\section*{Modified RPA for composite fermions and the Landau parameter $F_1$}

\subsection*{1. Premises and conventions}

\textbf{Premise 1 (the electrons).} $N$ electrons of charge $-e$, with $e>0$, move in the $xy$ plane on an area $\Omega$, at zero temperature and with density $n=N/\Omega$. They occupy one spin state of one isotropic parabolic band of mass $m_b$, without disorder, in a field $B\hat{\mathbf z}=\nabla\times\mathbf A$ with $B>0$. In SI units the Hamiltonian is
\begin{equation}
H=\sum_i\frac{\boldsymbol\pi_i^2}{2m_b}+\sum_{i<j}V(\mathbf r_i-\mathbf r_j),\qquad
\boldsymbol\pi_i=-i\hbar\nabla_i+e\mathbf A(\mathbf r_i).
\label{eq:H}
\end{equation}
The pair potential is the Coulomb potential in a medium of dielectric constant $\epsilon$, with Fourier transform $V(q)=e^2/(2\epsilon\epsilon_0q)$. The ground state is homogeneous and isotropic.

Perturbations vary as $e^{i(qx-\omega t)}$. The frequency has a small positive imaginary part, and the limit $\omega\to\infty$ is taken along the imaginary axis. The resistivity matrix is defined by $\mathbf E=\rho\,\mathbf j$, where $\mathbf j$ is the electric current density and $\mathbf E$ is the applied field plus the Hartree field of the induced charge. The conductivity is $\sigma=\rho^{-1}$. A scalar added to a matrix stands for that multiple of the unit matrix. The operation $\hat{\mathbf z}\times$ is written as the matrix
\begin{equation}
R=\begin{pmatrix}0&-1\\1&0\end{pmatrix},\qquad R^2=-1,\qquad
\det(\alpha+\beta R)=\alpha^2+\beta^2 .
\label{eq:R}
\end{equation}

The density response $\chi$ is defined by $\delta n=\chi U_{\rm ext}$, where $U_{\rm ext}$ is an applied potential energy. The total potential energy $U=U_{\rm ext}+V(q)\,\delta n$ produces the field $E_x=iqU/e$. The continuity equation gives $\delta n=-qj_x/(e\omega)$. Combining these with $j_x=\sigma_{xx}E_x$ yields
\begin{equation}
\chi=\frac{\Pi}{1-V(q)\Pi},\qquad \Pi=-\frac{iq^2\sigma_{xx}}{e^2\omega}.
\label{eq:chi}
\end{equation}

\subsection*{2. Two constraints on the response}

\paragraph{Predict.} \emph{A uniform oscillating field acts on the electrons. Can the interaction shift the resonance frequency?}

\paragraph{Answer.} It cannot, because the pair forces cancel in the equation of motion of the total kinetic momentum $\mathbf P=\sum_i\boldsymbol\pi_i$:
\begin{equation}
\frac{d\mathbf P}{dt}=-Ne\mathbf E+\omega_cR\,\mathbf P,\qquad \omega_c=\frac{eB}{m_b}.
\end{equation}
Substituting $\mathbf j=-e\mathbf P/(m_b\Omega)$ and solving for $\mathbf E$ gives
\begin{equation}
\rho(0,\omega)=-\frac{i\omega m_b}{ne^2}-\frac{B}{ne}R .
\label{eq:kohn}
\end{equation}
By \eqref{eq:R} the determinant is $(m_b/ne^2)^2(\omega_c^2-\omega^2)$. The uniform conductivity therefore has its poles at $\omega=\pm\omega_c$, whatever the strength of the interaction. This is Kohn's theorem.

The second constraint concerns the density operator $n_q=\sum_ie^{-iqx_i}$, which commutes with the interaction. Conjugation by $e^{\pm iqx}$ shifts $\pi_x$ by $\hbar q$ in one direction or the other, so
\begin{equation}
[n_q,[H,n_q^\dagger]]
=\sum_i\frac{(\pi_{ix}+\hbar q)^2+(\pi_{ix}-\hbar q)^2-2\pi_{ix}^2}{2m_b}
=\frac{N\hbar^2q^2}{m_b}.
\label{eq:comm}
\end{equation}
Let $|s\rangle$ be the excited states, with excitation energies $\hbar\omega_s$, and let $W_s=|\langle s|n_q^\dagger|0\rangle|^2$. By isotropy $n_q$ and $n_q^\dagger$ have the same spectral weights. The ground-state average of the left side of \eqref{eq:comm} is then $2\hbar\sum_s\omega_sW_s$, and first-order perturbation theory gives
\begin{equation}
\chi=\frac{2}{\hbar\Omega}\sum_s\frac{\omega_sW_s}{\omega^2-\omega_s^2}.
\end{equation}
The two statements together are the $f$-sum rule,
\begin{equation}
\lim_{\omega\to\infty}\omega^2\chi(q,\omega)=\frac{nq^2}{m_b}.
\label{eq:fsum}
\end{equation}
Both \eqref{eq:kohn} and \eqref{eq:fsum} contain the band mass.

\subsection*{3. Flux attachment}

Multiply the wave function by a phase that attaches $\phi$ flux quanta $h/e$ to each electron, directed against $B$, where $\phi$ is a positive even integer. The new particles, the composite fermions, obey Fermi statistics and have the same density and current as the electrons.

\textbf{Premise 2 (mean field).} The attached flux acts through its average, the Chern--Simons field $b=-\phi(h/e)\,n(\mathbf r,t)$, and it moves with the local drift velocity $\mathbf w=-\mathbf j/(ne)$.

The static field felt by a composite fermion is then
\begin{equation}
B^*=B-\frac{\phi nh}{e}.
\label{eq:Bstar}
\end{equation}
It vanishes at the filling factor $\nu=nh/(eB)=1/\phi$, which is the half-filled level for $\phi=2$. At $\nu=p/(\phi p+1)$, with $p$ a positive integer, $B^*=nh/(ep)=B/(\phi p+1)$, and the composite fermions fill $p$ effective Landau levels. We work at these fillings, and at $\nu=1/\phi$ where stated.

\paragraph{Predict.} \emph{Moving flux produces an electric field. Does its effect add to the conductivity or to the resistivity?}

\paragraph{Answer.} The field is proportional to the current, so it adds to the resistivity. A magnetic field $b\hat{\mathbf z}$ carried with velocity $\mathbf w$ produces
\begin{equation}
\mathbf E_{\rm CS}=-\mathbf w\times b\hat{\mathbf z}=bR\,\mathbf w=\frac{\phi h}{e^2}R\,\mathbf j .
\end{equation}
The composite fermions respond to $\boldsymbol{\mathcal E}=\mathbf E+\mathbf E_{\rm CS}$. Define their resistivity by $\boldsymbol{\mathcal E}=\rho_{\rm CF}\,\mathbf j$ and subtract $\mathbf E_{\rm CS}$ from both sides:
\begin{equation}
\rho=\rho_{\rm CF}-\frac{\phi h}{e^2}R .
\label{eq:add}
\end{equation}

\subsection*{4. The kinetic equation}

\textbf{Premise 3 (Fermi liquid).} The composite fermions form a Landau Fermi liquid with effective mass $m^*$, Fermi wave number $k_F=\sqrt{4\pi n}$ and Fermi energy $E_F=\hbar^2k_F^2/(2m^*)$. Landau's linearised kinetic equation, formulated for $q\ll k_F$ and for excitation energies small compared with $E_F$, is adopted as the model at all frequencies.

The Fermi velocity is $v_F=\hbar k_F/m^*$, the effective cyclotron frequency is $\omega^*=eB^*/m^*$, and the density of states is $N_0=m^*/(2\pi\hbar^2)=2n/(m^*v_F^2)$. A point on the Fermi circle has direction $\hat{\mathbf k}=(\cos\theta,\sin\theta)$, and $\langle\cdots\rangle$ denotes the average over $\theta$.

Write the change in occupation as $\delta(\varepsilon_{\mathbf k}-E_F)\,u(\theta)$, so that $u=\sum_lu_le^{il\theta}$ is the outward displacement of the Fermi circle in units of energy. The displacement changes the quasiparticle energy by
\begin{equation}
\delta\varepsilon(\theta)=\sum_lF_l\,u_l\,e^{il\theta},\qquad F_{-l}=F_l .
\label{eq:F}
\end{equation}
This equation fixes the normalisation of the Landau parameters $F_l$. The Hartree potential is counted in $\mathbf E$ and is left out of $F_0$. In terms of the departure from local equilibrium, $\tilde u=u+\delta\varepsilon$, the kinetic equation and the current are
\begin{equation}
-i\omega u+\left(iqv_F\cos\theta+\omega^*\partial_\theta\right)\tilde u
=-ev_F\,\hat{\mathbf k}\cdot\boldsymbol{\mathcal E},
\label{eq:kin}
\end{equation}
\begin{equation}
\mathbf j=-eN_0v_F\langle\hat{\mathbf k}\,\tilde u\rangle
=-\frac{2ne}{m^*v_F}\langle\hat{\mathbf k}\,\tilde u\rangle .
\label{eq:j}
\end{equation}
The bracket in \eqref{eq:kin} describes streaming at the velocity $v_F\hat{\mathbf k}$ and rotation by the Lorentz force at the rate $\omega^*$. The right side is the power delivered by the field. The modulation of $b$ drops out at linear order, because a Lorentz force leaves the isotropic equilibrium distribution unchanged. The angular average of \eqref{eq:kin} is the continuity equation, with $\delta n=N_0\langle u\rangle$ and the current \eqref{eq:j}.

\subsection*{5. The free response and the failure of the RPA}

First set all $F_l$ to zero, so that $\tilde u=u$. Put $X=qv_F/\omega^*$ and $u=e^{-iX\sin\theta}g(\theta)$. The derivative of the exponential cancels the streaming term and leaves
\begin{equation}
(-i\omega+\omega^*\partial_\theta)\,g=-ev_F\,\boldsymbol{\mathcal E}\cdot\hat{\mathbf k}\,e^{iX\sin\theta}.
\end{equation}
Differentiating the Bessel expansion $e^{iX\sin\theta}=\sum_lJ_l(X)e^{il\theta}$ with respect to $\theta$ and to $X$ gives
\begin{equation}
\hat{\mathbf k}\,e^{iX\sin\theta}=\sum_l\mathbf a_le^{il\theta},\qquad
\mathbf a_l=\begin{pmatrix}lJ_l(X)/X\\-iJ_l'(X)\end{pmatrix}.
\label{eq:a}
\end{equation}
The harmonics of $g$ are therefore $g_l=-iev_F\,\mathbf a_l^{T}\boldsymbol{\mathcal E}/(\omega-l\omega^*)$. With a bar for complex conjugation, $\langle\hat{\mathbf k}u\rangle=\sum_l\bar{\mathbf a}_lg_l$, and \eqref{eq:j} yields the conductivity of free fermions of mass $m^*$:
\begin{equation}
\sigma_0(q,\omega)=\frac{2ine^2}{m^*}\sum_l\frac{\bar{\mathbf a}_l\,\mathbf a_l^{T}}{\omega-l\omega^*},\qquad
\rho_0=\sigma_0^{-1}.
\label{eq:free}
\end{equation}
Its pole at $l\omega^*$ corresponds to raising a fermion by $l$ effective Landau levels.

As $q\to0$, $\mathbf a_{\pm1}\to\frac12(1,\mp i)^T$ and the other vectors vanish. Adding the two remaining terms and inverting gives
\begin{equation}
\sigma_0(0,\omega)=\frac{ne^2}{m^*}\,\frac{-i\omega+\omega^*R}{\omega^{*2}-\omega^2},\qquad
\rho_0(0,\omega)=-\frac{i\omega m^*}{ne^2}-\frac{B^*}{ne}R .
\label{eq:free0}
\end{equation}
At any $q$, Parseval's theorem applied to \eqref{eq:a} gives $\sum_l\bar{\mathbf a}_l\mathbf a_l^T=\langle\hat{\mathbf k}\hat{\mathbf k}^T\rangle=\frac12$. Hence $\sigma_0=ine^2/(m^*\omega)+O(\omega^{-2})$ at large frequency, and
\begin{equation}
\rho_0(q,\omega)=-\frac{i\omega m^*}{ne^2}+O(1),\qquad\omega\to\infty .
\label{eq:freeinf}
\end{equation}

\paragraph{Predict.} \emph{The random-phase approximation (RPA) puts $\rho_{\rm CF}=\rho_0$ in \eqref{eq:add}. Which field and which mass appear in its uniform resonance?}

\paragraph{Answer.} The field is the full $B$, and the mass is $m^*$. By \eqref{eq:Bstar} the two Hall terms combine as $B^*/(ne)+\phi h/e^2=B/(ne)$, while the diagonal term is untouched:
\begin{equation}
\rho_{\rm RPA}(0,\omega)=-\frac{i\omega m^*}{ne^2}-\frac{B}{ne}R .
\label{eq:rpa}
\end{equation}
The pole lies at $eB/m^*$. Equations \eqref{eq:freeinf} and \eqref{eq:chi} also give $\omega^2\chi\to nq^2/m^*$. For $m^*\ne m_b$ the RPA thus violates both Kohn's theorem and the $f$-sum rule. Using $m_b$ in the free response would satisfy both, but it would change the effective Landau-level spacing from $\hbar eB^*/m^*$ to $\hbar eB^*/m_b$.

\subsection*{6. Galilean invariance fixes $F_1$}

\paragraph{Predict.} \emph{Set the whole fluid in motion with a small velocity $\mathbf w$. Does each momentum shift by $m^*\mathbf w$ or by $m_b\mathbf w$, and which harmonics of $u$ appear?}

\paragraph{Answer.} Each momentum shifts by $m_b\mathbf w$, and the harmonics are $l=\pm1$. To see this, take $B^*=0$, where the quasiparticles have definite momenta $\hbar\mathbf k$. The boost multiplies the electron wave function by $\exp(im_b\mathbf w\cdot\sum_i\mathbf r_i/\hbar)$. This factor commutes with the flux-attaching phase, so the composite fermions receive the same shift $m_b\mathbf w$ as the electrons. The drift is steady in the field $\mathbf E=-\mathbf w\times B\hat{\mathbf z}$, which $\mathbf E_{\rm CS}$ cancels at $B^*=0$. The Fermi circle is rigidly displaced, with
\begin{equation}
u=m_bv_F\,\hat{\mathbf k}\cdot\mathbf w .
\label{eq:uboost}
\end{equation}

The boost leaves the interaction energy in \eqref{eq:H} unchanged and raises the kinetic energy of a state of momentum $\mathbf P$ by $\mathbf w\cdot\mathbf P+\frac12Nm_bw^2$. Adding a quasiparticle adds $\hbar\mathbf k$ to $\mathbf P$. To first order in $\mathbf w$, the quasiparticle energy $\varepsilon'$ in the moving fluid therefore obeys
\begin{equation}
\varepsilon'(\mathbf k+m_b\mathbf w/\hbar)=\varepsilon(\mathbf k)+\hbar\mathbf k\cdot\mathbf w .
\end{equation}
Expand the left side on the Fermi circle, where the velocity is $v_F\hat{\mathbf k}$ and $\hbar k_F=m^*v_F$. The change of energy at fixed $\mathbf k$ is
\begin{equation}
\delta\varepsilon=(m^*-m_b)\,v_F\,\hat{\mathbf k}\cdot\mathbf w .
\label{eq:eboost}
\end{equation}
Since \eqref{eq:uboost} consists of the harmonics $l=\pm1$, the definition \eqref{eq:F} requires $\delta\varepsilon=F_1u$. Comparison with \eqref{eq:eboost} gives
\begin{equation}
\boxed{\;\frac{m^*}{m_b}=1+F_1\;}
\label{eq:F1}
\end{equation}
With this value $\tilde u=m^*v_F\,\hat{\mathbf k}\cdot\mathbf w$, and \eqref{eq:j} returns $\mathbf j=-ne\mathbf w$, the current of a fluid moving with velocity $\mathbf w$. The RPA sets $F_1=0$, which contradicts \eqref{eq:F1} when $m^*\ne m_b$.

\subsection*{7. From $F_1$ to the modified RPA}

\textbf{Premise 4 (one Landau parameter).} The mass $m^*$ and the relation \eqref{eq:F1} carry over to $B^*>0$, and all $F_l$ with $|l|\ne1$ are zero.

\paragraph{Predict.} \emph{Now $\delta\varepsilon$ has the same angular form as the driving term in \eqref{eq:kin}. Must the kinetic equation be solved again?}

\paragraph{Answer.} It need not be, because $\delta\varepsilon$ can be absorbed into the field. The part of $\tilde u$ with $l=\pm1$ is $2\hat{\mathbf k}\cdot\langle\hat{\mathbf k}\tilde u\rangle$, and $\tilde u_{\pm1}=(1+F_1)u_{\pm1}$. Using \eqref{eq:j}, and then $m^*F_1/(1+F_1)=m^*-m_b$ from \eqref{eq:F1}, we find
\begin{equation}
\delta\varepsilon=\frac{2F_1}{1+F_1}\,\hat{\mathbf k}\cdot\langle\hat{\mathbf k}\tilde u\rangle
=-\frac{(m^*-m_b)v_F}{ne}\,\hat{\mathbf k}\cdot\mathbf j .
\end{equation}
Insert $u=\tilde u-\delta\varepsilon$ in the first term of \eqref{eq:kin} and move $i\omega\,\delta\varepsilon$ to the right side:
\begin{equation}
\left(-i\omega+iqv_F\cos\theta+\omega^*\partial_\theta\right)\tilde u
=-ev_F\,\hat{\mathbf k}\cdot\left[\boldsymbol{\mathcal E}-\frac{i\omega(m^*-m_b)}{ne^2}\,\mathbf j\right].
\end{equation}
This is the free kinetic equation for $\tilde u$, driven by the field in square brackets. The current \eqref{eq:j} is the same functional of $\tilde u$ as in the free problem, so the square bracket equals $\rho_0\,\mathbf j$. Solving for $\boldsymbol{\mathcal E}$ gives $\rho_{\rm CF}$, and \eqref{eq:add} then gives the modified RPA:
\begin{equation}
\boxed{\;\rho(q,\omega)=\rho_0(q,\omega)+\frac{i\omega(m^*-m_b)}{ne^2}-\frac{\phi h}{e^2}R\;}
\label{eq:mrpa}
\end{equation}
Under Premises 1--4 this holds at every $\omega$ for $q\ll k_F$. Including the $p$-wave parameter $F_1$ is thus equivalent to adding one term, independent of $q$, to both diagonal elements of the resistivity. The sign of that term belongs to the convention $e^{-i\omega t}$.

\paragraph{Predict.} \emph{Can this single term repair both constraints?}

\paragraph{Answer.} It can, because both violations come from the inertial term $-i\omega m^*/(ne^2)$. At $q=0$, inserting \eqref{eq:free0} in \eqref{eq:mrpa} cancels $m^*$:
\begin{equation}
\rho(0,\omega)=-\frac{i\omega m^*}{ne^2}+\frac{i\omega(m^*-m_b)}{ne^2}-\frac{B}{ne}R
=-\frac{i\omega m_b}{ne^2}-\frac{B}{ne}R .
\end{equation}
This is \eqref{eq:kohn}, so the pole at $eB/m_b$ and its residue are both restored. At finite $q\ll k_F$ the same cancellation in \eqref{eq:freeinf} gives $\sigma_{xx}\to ine^2/(m_b\omega)$ for $\omega\to\infty$. Then $\Pi\to nq^2/(m_b\omega^2)$, the denominator in \eqref{eq:chi} tends to 1, and the sum rule \eqref{eq:fsum} follows.

\subsection*{8. The excitons}

\paragraph{Predict.} \emph{The mass $m^*$ has disappeared from the uniform conductivity. Has it also disappeared from the spectrum?}

\paragraph{Answer.} It remains in the higher harmonics. At $q=0$ the harmonics in \eqref{eq:kin} decouple. For $|l|\ge2$ the right side has no component and $\tilde u_l=u_l$, so $(\omega-l\omega^*)u_l=0$. These modes are the composite-fermion excitons, with frequencies $2\omega^*,3\omega^*,\dots$ and spacing $\omega^*=eB^*/m^*$.

The mode $l=1$ is missing from this ladder. The factor $1+F_1$ moves it from $\omega^*$ to $eB^*/m_b$, and the Chern--Simons field then replaces $B^*$ by $B$. It is the Kohn mode.

At finite $q$ a mode is a current that sustains itself without an applied field. The field $\mathbf E$ is then the Hartree field, $E_x=iqV\delta n/e=-iq^2Vj_x/(e^2\omega)$. Equation \eqref{eq:mrpa} becomes $(\rho_0+M)\,\mathbf j=0$, and the mode frequencies solve
\begin{equation}
\det(1+\sigma_0M)=0,\qquad
M=\frac{i\omega(m^*-m_b)}{ne^2}-\frac{\phi h}{e^2}R+\frac{iq^2V(q)}{e^2\omega}\,\hat{\mathbf x}\hat{\mathbf x}^T .
\label{eq:modes}
\end{equation}
The Hartree term is of first order in $q$, whereas $\sigma_0$ changes at second order away from its poles. Assume that $\omega_c$ is not a multiple of $\omega^*$. To first order in $q$, the Kohn mode is then found by adding the Hartree term to \eqref{eq:kohn} and setting the determinant to zero:
\begin{equation}
\omega_K^2=\omega_c^2+\frac{nq^2V(q)}{m_b}.
\label{eq:mp}
\end{equation}

For the exciton near $l\omega^*$, with $l\ge2$, the small-argument form $J_l\simeq(X/2)^l/l!$ gives $\mathbf a_l\simeq\frac12\sqrt{c_l}\,(1,-i)^T$, where
\begin{equation}
c_l=\frac{(X/2)^{2l-2}}{[(l-1)!]^2}.
\end{equation}
To obtain the leading shift, keep this resonant term in \eqref{eq:free} and set $q=0$ in all other terms and in $M$. The vector $(1,i)^T$, on which $R=-i$, is then an eigenvector of both matrices. With $r=m_b/m^*$ and $nh/m^*=p\,\omega^*$, the eigenvalues are
\begin{equation}
\sigma_0\to\frac{ine^2}{m^*}\left[\frac{1}{\omega-\omega^*}+\frac{c_l}{\omega-l\omega^*}\right],\qquad
M\to\frac{im^*}{ne^2}\left[(1-r)\omega+\phi p\,\omega^*\right].
\end{equation}
Condition \eqref{eq:modes} requires their product to be $-1$, that is,
\begin{equation}
\frac{c_l}{\omega-l\omega^*}=\frac{1}{(1-r)\omega+\phi p\,\omega^*}-\frac{1}{\omega-\omega^*}.
\end{equation}
Since $c_l$ is small, put $\omega=l\omega^*$ on the right and solve for the frequency on the left:
\begin{equation}
\frac{\omega_l}{\omega^*}\simeq l-(l-1)\,c_l\left[1+\frac{l-1}{\phi p+1-rl}\right].
\label{eq:exc}
\end{equation}
The denominator equals $r(\omega_c-l\omega^*)/\omega^*$ and is nonzero by assumption. The band mass enters through $r$, in a shift that vanishes as $q^{2l-2}$. At long wavelength the excitons therefore keep the spacing $eB^*/m^*$.

\subsection*{9. Numerical illustration: a model AlAs well}

Model an AlAs well as a sheet of zero thickness that obeys Premises 1--4, with one occupied valley and one spin state. Assume a heavy isotropic band mass $m_b=0.5\,m_e$ and a composite-fermion mass $m^*=1.2\,m_e$, where $m_e$ is the free-electron mass. The results belong to this model. For the background take the static dielectric constant of AlAs, $\epsilon=10.06$ (compiled value for 300 K, Ioffe Institute).

Let $n=1.5 \times 10^{11}\ \mathrm{cm^{-2}}$, $\phi=2$ and $p=10$. Then $\nu=0.476$, $B=13.0$ T and $B^*=0.620$ T. Equation \eqref{eq:F1} fixes $F_1=1.4$. At $\omega=\omega_c$ the term added to the diagonal resistivity in \eqref{eq:mrpa} is $2.94\,i\,h/e^2$.

\paragraph{Predict.} \emph{Compare the RPA with mass $m_b$, the RPA with mass $m^*$ and the modified RPA. Which entries does the third share with each of the other two?}

\paragraph{Answer.} It shares the uniform resonance and the sum rule with the first, and the exciton spacing with the second. The sum-rule column gives $\lim\omega^2\chi$ in units of $nq^2/m_b$, and the energies are those at $q=0$.

\begin{center}
\begin{tabular}{lccc}
\hline
Scheme & Resonance (meV) & Sum rule & Exciton spacing (meV)\\
\hline
RPA with $m_b$ & 3.02 & 1 & 0.144 \\
RPA with $m^*$ & 1.26 & 0.417 & 0.0598 \\
Modified RPA & 3.02 & 1 & 0.0598 \\
\hline
\end{tabular}
\end{center}

Now take $X=0.3$, which corresponds to $q/k_F=0.015$. Equation \eqref{eq:mp} raises the Kohn mode to $\hbar\omega_K=3.09$ meV. For the lowest exciton, the leading-order formula \eqref{eq:exc} gives $\omega_2/\omega^*=1.976$. Solving \eqref{eq:modes} numerically, with the Hartree term and the terms $|l|\le8$ of \eqref{eq:free}, gives $\omega_2/\omega^*=1.977$, or $\hbar\omega_2=0.118$ meV. The same response function thus contains a Kohn mode set by $m_b$ and an exciton set by $m^*$, whose frequencies in this model differ by a factor of 26.1.

The plot below follows the two lowest excitons as $X$ grows, at fixed $\phi=2$, $p=10$ and $r=0.417$, and compares the leading-order formula \eqref{eq:exc} with a numerical solution of \eqref{eq:kin} that includes $F_1$ and the Hartree and Chern--Simons fields. The modes start at $2\omega^*$ and $3\omega^*$, with the spacing set by $m^*$, and bend downward as $X^2$ and $X^4$, respectively. The formula describes them well at small $X$ and overestimates both shifts once $X$ is of order one.

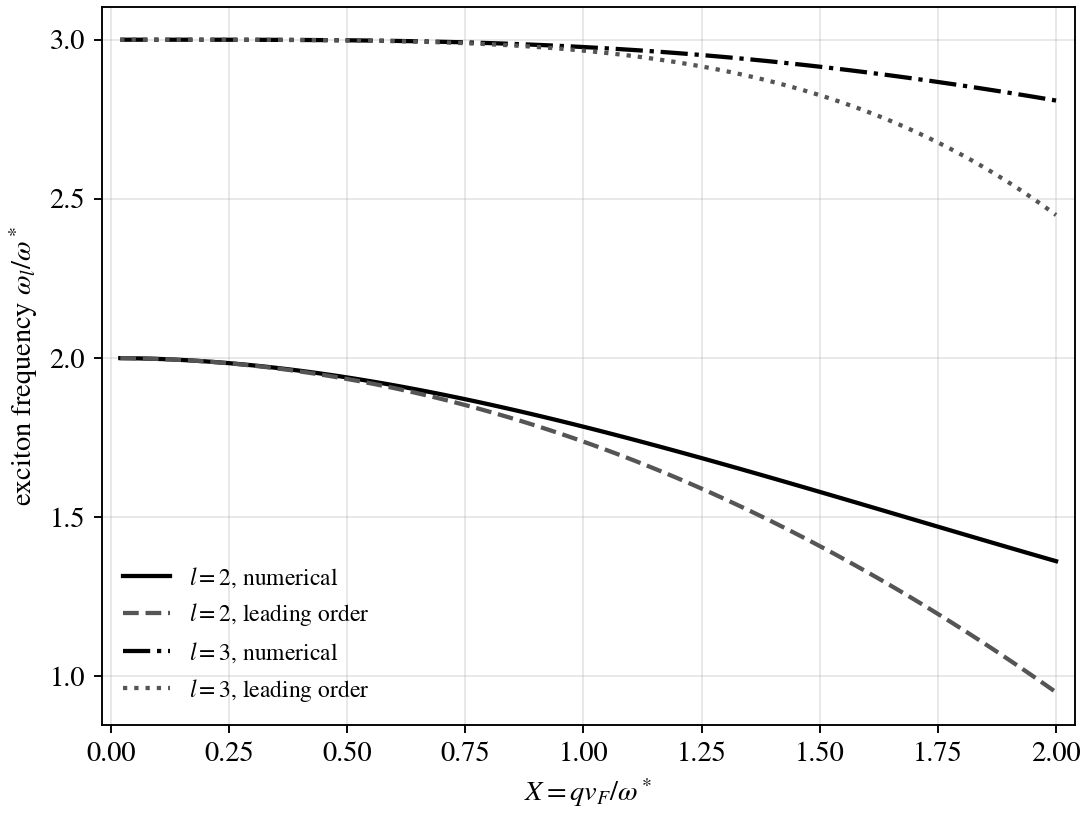

